# When a stable solution is missed

Many of us read a self-consistent iteration that swings for ever between two values as a verdict: there is no solution here, or there is one and it is unstable. Today's example has a solution, and it is stable. One of the two runs on the screen still never finds it.

The system is a mean-field model of two electrons on two sites. The variable $q$ is the occupation of site 1 minus one, and an energy offset favours that site. One weak repulsion term is dropped whenever its size is below $\tau=10^{-5}$ eV, which happens for $q$ below $q_c=0.3$. Close to this cutoff the response is taken as linear. The mixing parameter $\alpha$ is the fraction of each proposed change that we accept.

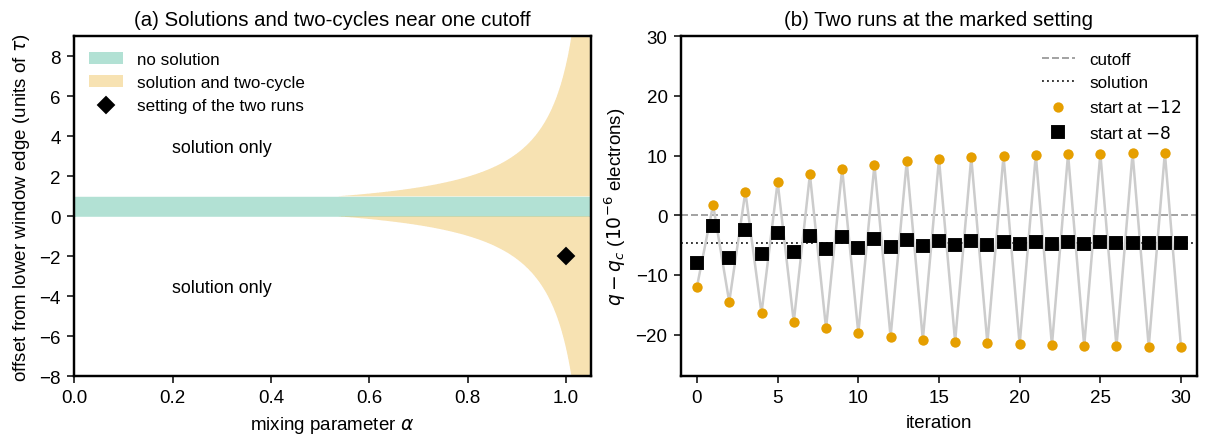

Start on the right, in panel (b). Both runs use $\alpha=1$, and both begin below the dashed cutoff line, with the weak term dropped. Now look only at iteration 1. The black square and the orange circle have landed equally far from the dashed line, on opposite sides. The first step is linear in the starting value, so the start that lands exactly on the line is halfway between $-12$ and $-8$, at $-10$. That is the watershed. Any start between $-10$ and the cutoff stays below the cutoff for good, and the squares close in on the dotted line.

Why doesn't the orange run close in too? With the term dropped, each step multiplies the distance from the solution by 0.87 and changes its side. The orange run starts 7.4 below the dotted line. After two such steps it would be $7.4\times0.87^2=5.6$ below it, at about $-10.2$: closer than before.

But its first step crossed the cutoff. For the second step the weak term is switched on, and that lowers the output by a further 4.3. Find the circle at iteration 2 and compare it with the one at iteration 0. The extra push has more than undone the damping. From there the swings widen until damping and push balance, and the run repeats itself.

So stability is a promise about starts near the solution. Here "near" means a strip only $10\times10^{-6}$ electrons wide, and the cutoff is one of its edges.

Now panel (a), where the diamond marks the setting of these runs. It sits in the orange region, where the solution and the two-cycle exist side by side. The truly hopeless settings are in the teal band, which is one $\tau$ high at every $\alpha$. No choice of mixing can create a solution there, because mixing changes the path and leaves the equation alone. At $\alpha=1$, then, most of the offsets on this axis that allow endless alternation do have a solution.

Go left from the diamond at constant height. Where do you leave the orange? Read off that $\alpha$: a modest reduction in mixing is enough to remove the two-cycle at this offset. Had the diamond been in the teal band, the same walk would never have brought you out.

There is an even cheaper rescue. Go back to panel (b), take the last high circle and the last low circle, and average them by eye. You get about $-6$. That is inside our strip, so a run restarted there, still with $\alpha=1$, converges.

This average is no mere trick. At $\alpha=1$ the next point *is* the full proposed change, so going halfway to it is a single step with $\alpha=0.5$. Check that value in panel (a): a vertical line there misses the orange region altogether.

So when your own run alternates like the orange circles, don't yet report that the equations have no solution. The alternation tells you where this start led, with this mixing. Take a half step, and ask again.